Pauling's superposition-pattern (island) rules, with fulvene as the worked case

WHAT THE RULES GIVE

Take 2n electrons in 2n orthonormal orbitals, one electron in each. A valence bond structure pairs all the orbitals into singlet bonds. The island rules give the overlap and the Hamiltonian matrix element of any two structures K and L from a drawing in which both sets of bonds are superposed:

  S_KL = 2^(i−n)
  H_KL = 2^(i−n) [ Q + Σ_(r<s) f_rs J_rs ]

Here i is the number of islands (closed loops) in the drawing, and

  f_rs = +1    r and s in the same island, an odd number of bonds apart
  f_rs = −2    r and s in the same island, an even number of bonds apart
  f_rs = −1/2  r and s in different islands

1. PREMISES AND CONVENTIONS

(a) The orbitals φ_1 … φ_2n are real and orthonormal. Each holds one electron.

(b) The Hamiltonian ℋ is free of spin. It consists of a constant, one-electron terms h and the electron repulsion g(1,2) = e²/(4πε₀r₁₂).

(c) Half of the positions are starred and half are unstarred. Every bond joins a starred position r to an unstarred position s, and its arrow runs from r to s:

  [r→s] = (α_r β_s − β_r α_s)/√2

Reversing an arrow changes the sign of the function, so the arrow convention fixes the sign of every structure.

The stars belong to positions in a pairing diagram. They need not alternate along the links of the molecule. A suitable choice is to place the orbitals on a circle, number them 1 to 2n in order, and star the odd numbers. If the bonds drawn as chords do not cross, the positions between the two ends of a chord are paired among themselves. Their number is therefore even, and the two ends have opposite parity. Every non-crossing structure thus meets premise (c), even for a molecule with an odd ring.

2. FROM ORBITALS TO SPINS

Write N = 2n and Φ = φ_1(1) φ_2(2) … φ_N(N). For a normalised spin function Θ the full wave function is

  Ψ = √(N!) 𝒜 ΦΘ,  𝒜 = (1/N!) Σ_p ε_p p

where p permutes the electrons in space and spin together, and ε_p is its parity. Since 𝒜 is Hermitian, 𝒜² = 𝒜, and ℋ commutes with 𝒜,

  ⟨Ψ|ℋ|Ψ'⟩ = N! ⟨ΦΘ|ℋ𝒜|ΦΘ'⟩ = Σ_p ε_p ⟨Φ|ℋ p|Φ⟩ ⟨Θ|p|Θ'⟩

In each product on the right, p acts on space in the first factor and on spin in the second. The permutations fall into three classes.

• The identity gives Q = ⟨Φ|ℋ|Φ⟩.

• The transposition of r and s has ε = −1. The constant and the one-electron terms leave at least one overlap ⟨φ_r|φ_s⟩ = 0. Only the repulsion between these two electrons survives, and it gives

  J_rs = ∬ φ_r(1) φ_s(2) g(1,2) φ_s(1) φ_r(2) dτ₁ dτ₂

• Any other permutation moves at least three electrons. A term of ℋ acts on at most two of them, so an overlap of two different orbitals remains as a factor, and the contribution is zero.

With P_rs the exchange of spins r and s, the result is

  ⟨Ψ|ℋ|Ψ'⟩ = ⟨Θ| Q − Σ_(r<s) J_rs P_rs |Θ'⟩   (1)

The same argument with ℋ replaced by 1 gives ⟨Ψ|Ψ'⟩ = ⟨Θ|Θ'⟩. The rest of the derivation concerns spin functions alone.

3. ISLANDS

Superpose the bonds of K and L. Every position has one bond from K and one from L. Following them alternately leads round a closed loop, which is an island. A bond common to K and L forms an island of two positions.

Each bond leads from a starred to an unstarred position or back, so stars alternate round the island and its length is even. The two routes between r and s therefore have lengths of equal parity. This makes "odd" and "even" separation well defined: odd means opposite stars, even means equal stars.

4. THE OVERLAP

Multiply out the n bonds of K. The result is a sum over assignments m of α or β to all positions:

  Θ_K = 2^(−n/2) Σ_m η(m) |m⟩

The sum covers the assignments in which the two ends of every K bond have opposite spins. By the arrow convention a bond contributes +1 if its starred end is α and −1 if that end is β. Hence

  η(m) = (−1)^(number of starred positions with spin β)

This sign depends on m and not on the pairing, so it is the same in K and in L. In the overlap each shared assignment contributes η(m)² = 1:

  S_KL = 2^(−n) × (number of assignments allowed by both K and L)

An assignment allowed by both alternates α and β round each island. Each island permits two such assignments, so i islands permit 2^i, and

  S_KL = 2^(i−n)   (2)

For K = L every bond is an island, i = n, and S_KK = 1.

5. THE EXCHANGE TERMS

Let σ_r be the vector of Pauli matrices for spin r. The product σ_r·σ_s equals 1 on a triplet pair and −3 on a singlet pair, while P_rs equals 1 and −1. Therefore

  P_rs = (1 + σ_r·σ_s)/2   (3)

A singlet bond between u and v has zero total spin, so for each component a = x, y, z

  (σ_u^a + σ_v^a) [u→v] = 0   (4)

Thus σ_u^a acting on a structure may be replaced by −σ_v^a, where v is the partner of u in that structure.

Same island. Let r and s be d bonds apart. In ⟨K|σ_r^a σ_s^a|L⟩ move the second operator along the island towards r. Across an L bond, apply (4) to the function on the right. Across a K bond, apply it to the function on the left; this is allowed because operators on different positions commute. Every step gives a factor −1. After d steps both operators sit on r, where (σ_r^a)² = 1. Summing over the three components,

  ⟨K|σ_r·σ_s|L⟩ = 3 (−1)^d S_KL   (5)

Different islands. Both K and L are products of one factor per island, so ⟨K|σ_r^a σ_s^a|L⟩ contains the factor ⟨K_I|σ_r^a|L_I⟩ for the island I that holds r. For a = x or y the operator flips one spin and changes the z component of the island's total spin. Both K_I and L_I have z component zero, so the factor vanishes. For a = z the two alternating assignments of the island enter with equal weight and with opposite values of σ_r^z, and they cancel. Hence

  ⟨K|σ_r·σ_s|L⟩ = 0   (6)

Inserting (5) and (6) in (3) gives

  ⟨K|P_rs|L⟩ / S_KL = (1 − 3)/2 = −1   same island, d odd
  ⟨K|P_rs|L⟩ / S_KL = (1 + 3)/2 = 2    same island, d even
  ⟨K|P_rs|L⟩ / S_KL = 1/2              different islands

By (1) the coefficient f_rs is minus this ratio. That yields the values +1, −2 and −1/2 and completes the proof:

  H_KL = 2^(i−n) [ Q + Σ_(r<s) f_rs J_rs ]   (7)

A check for hand work. An island of 2k positions has k² pairs at odd separation and k(k−1) pairs at even separation. It contributes k² − 2k(k−1) = 2k − k² to the sum of all f_rs. Two islands of 2k and 2l positions have 4kl mixed pairs, which contribute −2kl. Since the k values of all islands add up to n, the total is

  Σ_(r<s) f_rs = 2n − n² = n(2 − n)

whatever the pattern of islands. For six orbitals the fifteen coefficients must add up to −3.

6. FULVENE

Fulvene has six π orbitals. Number the exocyclic carbon 1, the ring carbon attached to it 2, and the other ring carbons 3, 4, 5, 6 in order. The links are 1–2, 2–3, 3–4, 4–5, 5–6 and 2–6. The last one closes the five-membered ring.

Place 1 to 6 on a circle and star 1, 3 and 5. The non-crossing structures are

  A: 1→2, 3→4, 5→6
  B: 1→6, 3→2, 5→4
  C: 1→4, 3→2, 5→6
  D: 1→6, 3→4, 5→2
  E: 1→2, 3→6, 5→4

Structure A has all its bonds on links of the molecule. Each of the others has at least one bond between carbons that are not linked.

Six spins have 20 assignments with z component 0 and 15 with z component 1. Each multiplet of spin 1 or higher appears once in both sets, so there are 20 − 15 = 5 independent singlets. The overlap matrix found below has determinant 0.158. It is not zero, so A to E are independent and span all the singlets.

The model. J_rs has one value J for the six links and is zero for all other pairs. The integral J_rs of section 2 is twice the electrostatic self-energy of the real charge density eφ_rφ_s and cannot be negative. The model therefore uses an effective spin Hamiltonian of the form (1), in which Q and J are parameters, with an assumed J = −1.5 eV. Sections 3 to 5 use the form of (1) and not the sign of J, so the rules apply unchanged.

Let F be the sum of f over the six links. Digits in brackets list the positions of an island.

pair      islands          S     f: 12    23    34    45    56    26     F
AA        (1 2)(3 4)(5 6)  1        1   −1/2    1   −1/2    1   −1/2   3/2
BB        (1 6)(2 3)(4 5)  1      −1/2    1   −1/2    1   −1/2  −1/2    0
CC        (1 4)(2 3)(5 6)  1      −1/2    1   −1/2  −1/2    1   −1/2    0
DD        (1 6)(2 5)(3 4)  1      −1/2  −1/2    1   −1/2  −1/2  −1/2  −3/2
EE        (1 2)(3 6)(4 5)  1        1   −1/2  −1/2    1   −1/2  −1/2    0
AC        (1 2 3 4)(5 6)  1/2       1     1     1   −1/2    1   −1/2    3
AD        (1 2 5 6)(3 4)  1/2       1   −1/2    1   −1/2    1    −2     0
AE        (1 2)(3 4 5 6)  1/2       1   −1/2    1     1     1   −1/2    3
BC        (1 4 5 6)(2 3)  1/2     −1/2    1   −1/2    1     1   −1/2   3/2
BD        (1 6)(2 3 4 5)  1/2     −1/2    1     1     1   −1/2  −1/2   3/2
BE        (1 2 3 6)(4 5)  1/2       1     1   −1/2    1   −1/2   −2     0
AB, CD,   (1 2 3 4 5 6)   1/4       1     1     1     1     1    −2     3
CE, DE

The odd ring shows in the column for link 2–6. Both its ends are unstarred, so they are never an odd number of bonds apart, and f is −2 or −1/2 but never +1.

Every matrix element is H_KL = S_KL (Q + F_KL J). With M_KL = S_KL F_KL this reads H = Q S + J M, where, in the order A, B, C, D, E,

  S =   1    1/4   1/2   1/2   1/2
       1/4    1    1/2   1/2   1/2
       1/2   1/2    1    1/4   1/4
       1/2   1/2   1/4    1    1/4
       1/2   1/2   1/4   1/4    1

  M =  3/2   3/4   3/2    0    3/2
       3/4    0    3/4   3/4    0
       3/2   3/4    0    3/4   3/4
        0    3/4   3/4  −3/2   3/4
       3/2    0    3/4   3/4    0

Write the energy as W = Q + xJ. The secular equation det(H − W S) = 0 becomes

  det(M − x S) = 0

Because J is negative, the largest root belongs to the lowest energy. It is x = 2.000, so

  W₀ − Q = −3 eV

Structure A alone has W_A − Q = (3/2)J = −2.25 eV. Mixing in the other four structures lowers the energy of the model by W_A − W₀ = 0.750 eV.

The secular determinant det(M − x S) is plotted against x = (W − Q)/J for the model with equal J on all six links. It crosses zero five times, once for each singlet state, and since J is negative the crossing farthest to the right is the lowest energy. The value for structure A alone, x = 3/2, lies to the left of this root.

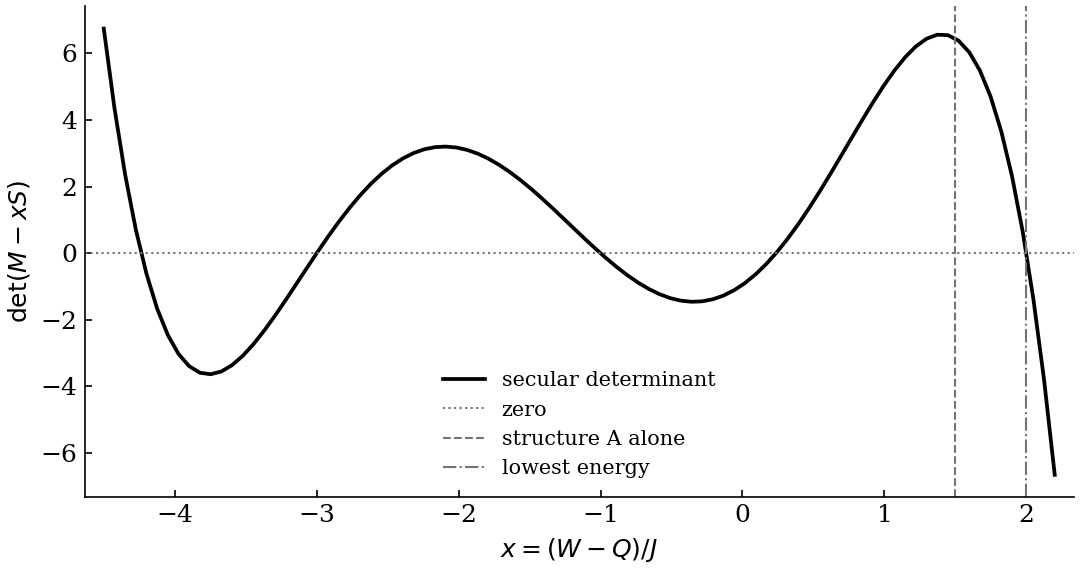

Diagonalising −Σ P_rs over the six links in the full space of 2⁶ spin functions gives the same largest root. The lowest state of the model is therefore a singlet, and the island rules reproduce its energy.